# How does the Infeld–Hull factorisation give eigenvalues, and how do I use it for a spherical quantum dot?

## Question

I have an equation of the form $y''+r(x,m)\,y+\lambda y=0$. The Infeld–Hull theorem says that if it can be factorised with a function $k(x,m)$ and an increasing sequence $L(m)$, then $\lambda=L(l+1)$ with an integer $l\ge m$, and the eigenfunctions follow by differentiation. Why must the ladder stop, where does its normalisation come from, and how does one find $k$?

I want to apply this to a spherical CdSe dot with parabolic confinement, which should be the "type C" radial oscillator. But the ladder keeps $\lambda$ fixed while it changes the angular momentum, whereas oscillator states with neighbouring angular momenta have different energies. How do these facts fit together, and what levels come out?

## Answer

**Conventions.** The variable $x$ runs over an open interval, a prime means $d/dx$, and functions of $x$ are real and smooth inside the interval. The index $m$ takes the values $0,1,2,\dots$ The inner product is $\langle f,g\rangle=\int fg\,dx$ over the interval, and $\|f\|^2=\langle f,f\rangle$. Write your equation as

$$H_m y=\lambda y,\qquad H_m=-\frac{d^2}{dx^2}-r(x,m).$$

The family $H_m$ is called *factorisable* if there are functions $k_m(x)=k(x,m)$ and constants $L(m)$ such that

$$\begin{aligned}-r(x,m)&=k_{m+1}^2+k_{m+1}'+L(m+1)&&(m\ge0),\\ -r(x,m)&=k_m^2-k_m'+L(m)&&(m\ge1).\end{aligned}\tag{1}$$

Define the "up" and "down" operators

$$U_m=k_m-\frac{d}{dx},\qquad D_m=k_m+\frac{d}{dx}.$$

### Problem 1. The ladder

*Express $H_m$ through $U$ and $D$. Show that a solution for one value of $m$ yields solutions for the neighbouring values, with the same $\lambda$.*

**Solution.** The product rule gives

$$D_mU_m\,y=-y''+(k_m^2+k_m')\,y,\qquad U_mD_m\,y=-y''+(k_m^2-k_m')\,y,$$

since the terms in $y'$ cancel. The two lines of (1) therefore say

$$H_m=D_{m+1}U_{m+1}+L(m+1),\qquad H_m=U_mD_m+L(m),\tag{2}$$

the second for $m\ge1$. Thus $H_m$ and $H_{m+1}$ consist of the same two factors in opposite order, plus the same constant. Both $H_{m+1}U_{m+1}$ and $U_{m+1}H_m$ equal $U_{m+1}D_{m+1}U_{m+1}+L(m+1)\,U_{m+1}$, and the same regrouping works for $D_m$. Hence

$$H_{m+1}U_{m+1}=U_{m+1}H_m,\qquad H_{m-1}D_m=D_mH_{m-0}\,.\tag{3}$$

If $H_my=\lambda y$, then $U_{m+1}y$ solves the equation with index $m+1$, and for $m\ge1$ the function $D_my$ solves the one with index $m-1$. The value of $\lambda$ is unchanged. Either new function may be identically zero.

### Problem 2. Norms along the ladder

*Impose boundary conditions by choosing, for each $m$, a linear space $S_m$ of square-integrable functions with two properties:*

- *(a) $U_{m+1}$ maps $S_m$ into $S_{m+1}$, and $D_{m+1}$ maps $S_{m+1}$ into $S_m$.*
- *(b) For $f$ in $S_m$ and $g$ in $S_{m+1}$, the product $fg$ tends to zero at both ends of the interval.*

*An eigenfunction of $H_m$ means a nonzero solution in $S_m$. Find how its norm changes in one step.*

**Solution.** For $f$ in $S_m$ and $g$ in $S_{m+1}$, the terms containing $k_{m+1}$ cancel in the difference

$$\langle g,U_{m+1}f\rangle-\langle D_{m+1}g,f\rangle=-\int(fg)'\,dx=0,\tag{4}$$

and the last integral vanishes by (b). Let $y$ be an eigenfunction. By (a) we may put $f=y$ and $g=U_{m+1}y$, which gives $\|U_{m+1}y\|^2=\langle D_{m+1}U_{m+1}y,y\rangle$. The downward step is treated in the same way. With (2),

$$\begin{aligned}\|U_{m+1}y\|^2&=[\lambda-L(m+1)]\,\|y\|^2,\\ \|D_my\|^2&=[\lambda-L(m)]\,\|y\|^2\qquad(m\ge1).\end{aligned}\tag{5}$$

A squared norm cannot be negative, so every eigenvalue of $H_m$ obeys $\lambda\ge L(m+1)$.

For any two functions $f,g$ in $S_m$, equations (2) and (4) also give

$$\langle f,H_mg\rangle=\langle U_{m+1}f,U_{m+1}g\rangle+L(m+1)\langle f,g\rangle .$$

This is symmetric in $f$ and $g$. Eigenfunctions of $H_m$ with different eigenvalues are therefore orthogonal.

### Problem 3. The factorisation theorem

*Assume (1), (a) and (b), and let $L(1)<L(2)<\dots$ increase without bound. Find all eigenvalues of $H_m$ and the normalised eigenfunctions.*

**Solution.** Start from an eigenfunction $y_m$ with eigenvalue $\lambda$ and climb by $y_j=U_jy_{j-1}$ for $j>m$. Repeated use of (5) gives

$$\|y_j\|^2=\|y_m\|^2\prod_{i=m+1}^{j}[\lambda-L(i)].$$

If none of the $y_j$ vanished, each factor would be positive, and $\lambda$ would exceed every $L(i)$. That contradicts the unbounded growth of $L$. So there is a last nonzero member $y_l$, with $l\ge m$ and $U_{l+1}y_l=0$. The first line of (5) then requires

$$\boxed{\lambda=L(l+1),\qquad l=m,\ m+1,\ m+2,\dots}\tag{6}$$

The condition $U_{l+1}y_l=0$ is the first-order equation $y_l'=k_{l+1}y_l$. Its solution, with $C_l>0$ chosen for unit norm, is

$$Y_l^l=C_l\exp\int k_{l+1}(x)\,dx.\tag{7}$$

The lower index labels the eigenvalue and the upper index labels the equation.

Conversely, suppose that (7) belongs to $S_l$. By (2) it is an eigenfunction of $H_l$ with eigenvalue $L(l+1)$. By (3) and (a), each downward step produces a solution in the next space. By (5), the step from $m$ to $m-1$ multiplies the squared norm by $L(l+1)-L(m)$, which is positive for $1\le m\le l$. The normalised eigenfunctions are therefore

$$\boxed{Y_l^{m-1}=\frac{1}{\sqrt{L(l+1)-L(m)}}\left(k_m+\frac{d}{dx}\right)Y_l^m.}\tag{8}$$

No eigenfunction is missed. For the chain that we climbed, (2) gives $D_jy_j=[\lambda-L(j)]\,y_{j-1}$, with a positive factor for $m<j\le l$. Descending from $y_l$ thus returns a nonzero multiple of $y_m$. Since $y_l$ is a multiple of (7), $y_m$ is a multiple of $Y_l^m$.

This is the theorem: **the eigenvalues of $H_m$ are the numbers $L(l+1)$ with $l\ge m$ for which (7) lies in $S_l$. Each is simple, and its eigenfunction follows from (7) and (8).**

### Problem 4. Finding $k$

*Look for factorisations of the form $k_m=u(x)+m\,w(x)$.*

**Solution.** Equating the two lines of (1) eliminates $r$:

$$k_{m+1}^2-k_m^2+k_{m+1}'+k_m'=L(m)-L(m+1).$$

With the proposed form this becomes

$$(2m+1)(w^2+w')+2(uw+u')=L(m)-L(m+1).$$

The right side is independent of $x$ for every $m\ge1$, so both brackets must be constant. Write

$$w^2+w'=-p,\qquad uw+u'=-q.$$

Then $L(m+1)-L(m)=(2m+1)p+2q$, which sums to

$$L(m)=pm^2+2qm+L_0 .$$

The constant $L_0$ shifts $-r$ and $\lambda$ together and can be chosen freely. Each solution $u,w$ now defines a factorisable family through (1). We need two of them.

**Type A.** On $0<x<\pi$ take $w=\cot x$ and $u=-\frac12\cot x$. Then $p=1$ and $q=-\frac12$. With $L_0=\frac14$,

$$k_m=\left(m-\tfrac12\right)\cot x,\quad L(m)=\left(m-\tfrac12\right)^2,\quad -r=\frac{m^2-\frac14}{\sin^2x}.\tag{9}$$

**Type C.** On $0<x<\infty$ take $w=1/x$ and $u=-x$. Then $p=0$ and $q=2$. With $L_0=-1$,

$$k_m=\frac mx-x,\quad L(m)=4m-1,\quad -r=\frac{m(m+1)}{x^2}+x^2+2m.\tag{10}$$

In both families $L(1),L(2),\dots$ increases strictly and without bound.

### Problem 5. Type A and angular momentum

*Solve the family (9). Take for $S_m$ the functions $y=(\sin x)^{m+1/2}f(z)$, where $z=\cos x$ and $f$ is smooth on $-1\le z\le1$.*

**Solution.** Let a dot denote the derivative of $f$ with respect to its argument. Direct differentiation gives

$$U_{m+1}y=(\sin x)^{m+3/2}\dot f,\qquad D_my=(\sin x)^{m-1/2}\left[2mzf-(1-z^2)\dot f\right].$$

Both results have the form required in the neighbouring space, so (a) holds. The product in (b) contains the factor $(\sin x)^{2m+2}$ and vanishes at both ends.

Since $k_{l+1}=(l+\frac12)\cot x$, equation (7) gives

$$Y_l^l=\sqrt{\frac{(2l+1)!}{2^{2l+1}(l!)^2}}\;(\sin x)^{l+1/2},$$

where the constant comes from $\int_0^\pi\sin^{2l+1}x\,dx=2^{2l+1}(l!)^2/(2l+1)!$. This function lies in $S_l$ for every $l$. Hence

$$\lambda=\left(l+\tfrac12\right)^2,\qquad l\ge m.$$

The difference $L(l+1)-L(m)$ factorises as $(l+m)(l-m+1)$, and (8) reads

$$Y_l^{m-1}=\frac{\left(m-\frac12\right)\cot x+d/dx}{\sqrt{(l+m)(l-m+1)}}\;Y_l^m .$$

For example, $Y_1^1=\frac{\sqrt3}{2}(\sin x)^{3/2}$ yields $Y_1^0=\sqrt{3/2}\,\cos x\,\sqrt{\sin x}$.

Now read $x$ as the polar angle and put $y=\sqrt{\sin x}\,\Theta$. The equation becomes

$$-\frac{(\sin x\,\Theta')'}{\sin x}+\frac{m^2}{\sin^2x}\,\Theta=\left(\lambda-\tfrac14\right)\Theta=l(l+1)\,\Theta .$$

The left side is the squared orbital angular momentum, in units of $\hbar^2$, acting on $\Theta\cos m\varphi$ or $\Theta\sin m\varphi$, with $\varphi$ the azimuth. For given $l$ there is one such function with $m=0$ and there are two for each $m=1,\dots,l$. These are the $2l+1$ real spherical harmonics of degree $l$.

### Problem 6. Type C and the radial oscillator

*Find the bound-state energies of a particle of mass $M$ in the potential $\frac12M\omega^2\rho^2$, where $\rho$ is the distance from the centre.*

**Solution.** From here on, **$m$ denotes the orbital quantum number**, which was $l$ in Problem 5, and $l$ labels the top of the radial ladder. Introduce

$$b=\sqrt{\frac{\hbar}{M\omega}},\qquad x=\frac\rho b,\qquad W=\frac{2E}{\hbar\omega}.$$

Write the wavefunction as $b^{-3/2}\,y(x)/x$ times a normalised real spherical harmonic of degree $m$. It has unit norm when $\|y\|=1$. By Problem 5 the angular part contributes $m(m+1)$, and the Schrödinger equation becomes

$$-y''+\left[\frac{m(m+1)}{x^2}+x^2\right]y=Wy.\tag{11}$$

Adding $2my$ to both sides turns this into the family (10), with

$$\lambda=W+2m.$$

Near the origin the solutions of (11) behave as $x^{m+1}$ or $x^{-m}$. A bounded wavefunction requires the first, which is $x^{m+1}$ times a power series in $x^2$. At large $x$ the solutions behave as a power times $e^{\pm x^2/2}$, and normalisability selects the decaying one. We therefore take for $S_m$ the functions

$$y=x^{m+1}e^{-x^2/2}f(t),\qquad t=x^2,$$

where $f$ is smooth for $t\ge0$, and $f$ and each of its derivatives are bounded by a power of $t$ at large $t$. On these functions,

$$\begin{aligned}U_{m+1}y&=-2x^{m+2}e^{-x^2/2}\,\dot f,\\ D_my&=2x^me^{-x^2/2}\left[\left(m+\tfrac12-t\right)f+t\dot f\right].\end{aligned}\tag{12}$$

This proves (a). The product in (b) contains $x^{2m+3}e^{-x^2}$ and vanishes at both ends.

With $k_{l+1}=(l+1)/x-x$, equation (7) gives

$$Y_l^l=\sqrt{\frac{2}{\Gamma(l+\frac32)}}\;x^{l+1}e^{-x^2/2},$$

because $\int_0^\infty x^{2l+2}e^{-x^2}dx=\frac12\Gamma(l+\frac32)$. This lies in $S_l$ for every $l$, so the theorem gives $\lambda=L(l+1)=4l+3$. Let $n=l-m\ge0$ count the steps down from the top. Then $W=4n+2m+3$, and

$$\boxed{E=\hbar\omega\left(N+\tfrac32\right),\qquad N=2n+m.}\tag{13}$$

This settles the apparent conflict in your question. The quantity conserved along the ladder is $\lambda=2E/\hbar\omega+2m$. A downward step lowers $m$ by one, raises $n$ by one, and raises the energy by $\hbar\omega$.

The shell $N$ contains the orbital quantum numbers $m=N-2n$ for $n=0,\dots,\nu$, where $\nu$ is the integer part of $N/2$. Without spin, its number of states is

$$\sum_{n=0}^{\nu}[2(N-2n)+1]=(\nu+1)(2N+1-2\nu)=\frac{(N+1)(N+2)}{2},$$

where the last form holds for both $N=2\nu$ and $N=2\nu+1$.

### Problem 7. The radial functions in closed form

*Carry out the descent (8) for type C.*

**Solution.** Here $L(l+1)-L(m)=4(l-m+1)=4(n+1)$, so

$$Y_l^{m-1}=\frac{1}{2\sqrt{n+1}}\left(\frac mx-x+\frac d{dx}\right)Y_l^m .$$

Define the associated Laguerre polynomials by Rodrigues' formula,

$$\mathcal L_n^{(\alpha)}(t)=\frac{t^{-\alpha}e^t}{n!}\,\frac{d^n}{dt^n}\left(t^{n+\alpha}e^{-t}\right).$$

Multiplying by $t^\alpha e^{-t}$ and differentiating once more gives

$$(\alpha-t)\,\mathcal L_n^{(\alpha)}+t\,\dot{\mathcal L}_n^{(\alpha)}=(n+1)\,\mathcal L_{n+1}^{(\alpha-1)}.$$

For $\alpha=m+\frac12$, the left side is the bracket in (12). One normalised step therefore replaces $\mathcal L_n^{(m+1/2)}$ by $\mathcal L_{n+1}^{(m-1/2)}$, removes one power of $x$, and multiplies the coefficient by $2(n+1)/(2\sqrt{n+1})=\sqrt{n+1}$. The top function has $\mathcal L_0^{(l+1/2)}=1$, so induction gives

$$Y_{n+m}^{m}=\sqrt{\frac{2\,n!}{\Gamma(n+m+\frac32)}}\;x^{m+1}e^{-x^2/2}\,\mathcal L_n^{(m+1/2)}(x^2).\tag{14}$$

The two lowest functions with zero angular momentum are

$$Y_0^0=\frac{2}{\pi^{1/4}}\,x\,e^{-x^2/2},\qquad Y_1^0=\sqrt{\frac{8}{3\sqrt\pi}}\;x\left(\tfrac32-x^2\right)e^{-x^2/2}.$$

The first has $\langle x^2\rangle=\Gamma(\frac52)/\Gamma(\frac32)=\frac32$. The second has its node at $x^2=\frac32$.

### Problem 8. Electron and hole levels of the dot

*Model the spherical CdSe dot by one isotropic parabolic band for the electron and one for the hole. Let the envelope function of each carrier move in a harmonic well, with the same oscillator length $b$ for both. The assumed effective masses $M_e$ and $M_h$ are 0.1 and 0.5 times the free-electron mass, and the assumed length $b$ is 1.5 nm. Find the levels of each carrier alone.*

**Solution.** All numbers from here on rest on these assumed parameters and are results of the model. The definition of $b$ fixes the two frequencies:

$$\hbar\omega_e=\frac{\hbar^2}{M_eb^2},\qquad \hbar\omega_h=\frac{\hbar^2}{M_hb^2}.\tag{15}$$

The level spacings are 339 meV for the electron and 67.7 meV for the hole. Both ground states have the root-mean-square radius $\sqrt{3/2}\,b$, which is 1.84 nm.

Measure the electron energy $E_e$ upward from the bulk conduction-band edge and the hole energy $E_h$ downward from the bulk valence-band edge. Equation (13) gives the four lowest shells:

| $N$ | $n$ | $m$ | $l$ | $\lambda$ | States without spin | $E_e$ (eV) | $E_h$ (eV) |
|---|---|---|---|---|---|---|---|
| 0 | 0 | 0 | 0 | 3 | 1 | 0.508 | 0.102 |
| 1 | 0 | 1 | 1 | 7 | 3 | 0.847 | 0.169 |
| 2 | 0 | 2 | 2 | 11 | 5 | 1.185 | 0.237 |
| 2 | 1 | 0 | 1 | 7 | 1 | 1.185 | 0.237 |
| 3 | 0 | 3 | 3 | 15 | 7 | 1.524 | 0.305 |
| 3 | 1 | 1 | 2 | 11 | 3 | 1.524 | 0.305 |

Rows with equal $\lambda$ belong to one ladder, and rows with equal $N$ belong to one shell. For instance, $D_1$ carries the radial function of the second row into that of the fourth.

### Problem 9. Optical lines without interaction

*Take the amplitude for creating an electron–hole pair by light to be proportional to the overlap of the two envelopes, and leave out their Coulomb attraction. For the gap $E_g$ use the compiled value for bulk wurtzite CdSe, 1.732 eV (Abedi 2022). Where are the lines?*

**Solution.** The functions (14) depend on mass and frequency through $b$, which the two carriers share. Electron and hole therefore have the same set of envelopes. Different spherical harmonics are orthogonal, and for equal $m$ the radial functions with different $n$ are orthogonal by Problem 2. The overlap is thus one for identical envelopes and zero otherwise.

Both carriers are consequently created in the same shell $N$. With the reduced mass $\mu=M_eM_h/(M_e+M_h)$, equations (13) and (15) put the lines at

$$E_N=E_g+\left(N+\tfrac32\right)\frac{\hbar^2}{\mu b^2}.\tag{16}$$

The first three lie at 2.342, 2.748 and 3.154 eV. The lowest exceeds the gap by the confinement energy

$$E_c=\frac{3\hbar^2}{2\mu b^2}.$$

### Problem 10. The lowest pair energy with attraction

*Add the attraction $-\kappa/s$, where $s$ is the electron–hole distance and $\kappa=e^2/(4\pi\epsilon_0\epsilon_r)$ in SI units. Let the screening be uniform throughout space, with $\epsilon_r$ equal to the compiled static dielectric constant of wurtzite CdSe, 9.5 (Rakita 2019). Use the oscillator solution to bound the lowest pair energy $E_X$ from both sides.*

**Solution.** The pair Hamiltonian is $E_g+T+V-\kappa/s$, where $T$ is the total kinetic energy and $V$ is the sum of the two wells.

**Upper bound.** Take the product of the two ground states as a trial function. By (14), each carrier has a density proportional to $e^{-\rho^2/b^2}$, so each of its Cartesian coordinates is Gaussian with variance $b^2/2$. Each component of the separation then has variance $b^2$, and

$$\left\langle\frac1s\right\rangle=\frac{4\pi}{(2\pi b^2)^{3/2}}\int_0^\infty s\,e^{-s^2/2b^2}\,ds=\sqrt{\frac2\pi}\,\frac1b .$$

The Rayleigh–Ritz principle gives

$$E_X\le E_g+E_c-J,\qquad J=\sqrt{\frac2\pi}\,\frac\kappa b.\tag{17}$$

**Lower bound.** For any $\eta$ between 0 and 1, split the Hamiltonian as

$$E_g+\big[(1-\eta)T+V\big]+\big[\eta T-\kappa/s\big].$$

The first bracket describes two oscillators with unchanged spring constants and with masses divided by $1-\eta$. Their frequencies are multiplied by $\sqrt{1-\eta}$, so by (13) their lowest total energy is $\sqrt{1-\eta}\,E_c$.

The second bracket is a non-negative centre-of-mass kinetic energy plus a hydrogen Hamiltonian with reduced mass $\mu/\eta$. Its expectation value is at least the hydrogenic ground-state energy $-E_B/\eta$, where $E_B=\mu\kappa^2/(2\hbar^2)$ is 12.6 meV. Adding the two minima gives

$$E_X\ge E_g+\sqrt{1-\eta}\,E_c-\frac{E_B}{\eta}.\tag{18}$$

We choose $\eta=\sqrt{2E_B/E_c}$, which is permitted when $2E_B<E_c$. For the length of Problem 8 and two further assumed lengths, (17) and (18) give:

| $b$ (nm) | $E_c$ (meV) | $J$ (meV) | $\eta$ | Lower bound (eV) | Upper bound (eV) |
|---|---|---|---|---|---|
| 1.5 | 610 | 80.6 | 0.203 | 2.214 | 2.261 |
| 2 | 343 | 60.5 | 0.271 | 1.978 | 2.014 |
| 3 | 152 | 40.3 | 0.406 | 1.819 | 1.844 |

At all three sizes the lower bound lies above the bulk gap, so confinement outweighs the attraction. The three intervals do not overlap, so the lowest pair energy of the model dot rises with each reduction of $b$ in the table. For the dot with $b$ equal to 1.5 nm, the attraction moves it from the oscillator value of 2.342 eV to between 2.214 and 2.261 eV.

The oscillator length $b$ varies continuously in the figure, which shows the oscillator value $E_g+E_c$ and the bounds (17) and (18), with $M_e$ and $M_h$ fixed at 0.1 and 0.5 times the free-electron mass and $\epsilon_r$ at 9.5. The lowest pair energy $E_X$ lies in the narrow strip between the two bounds, which falls towards the bulk gap as $b$ grows but stays above it over the range shown. Since $E_c$ scales as $1/b^2$ and $J$ only as $1/b$, the attraction removes a larger share of the confinement energy in the larger dots.

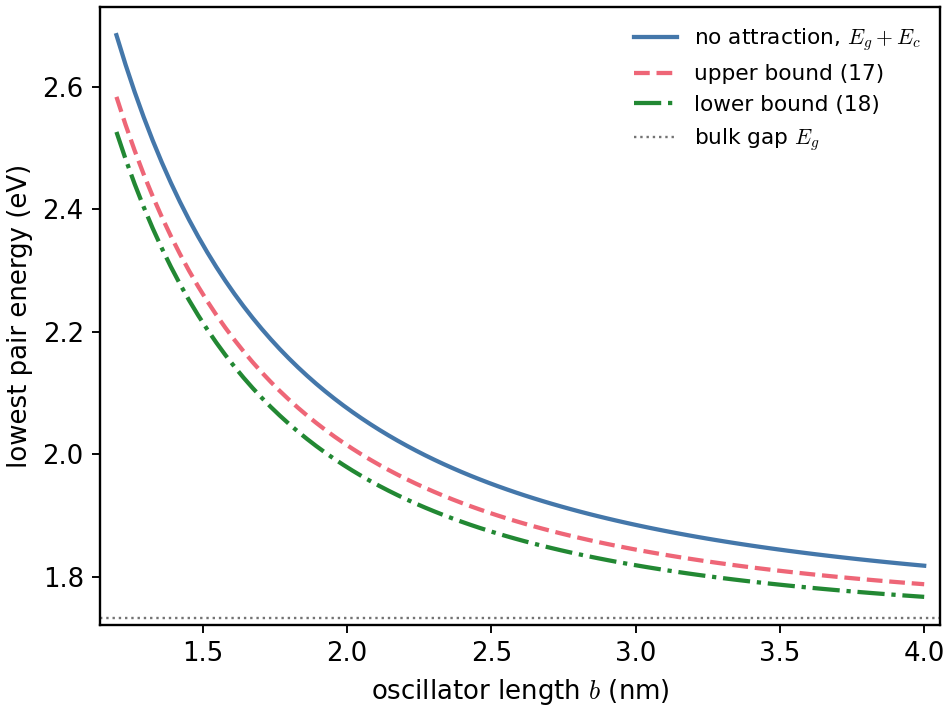

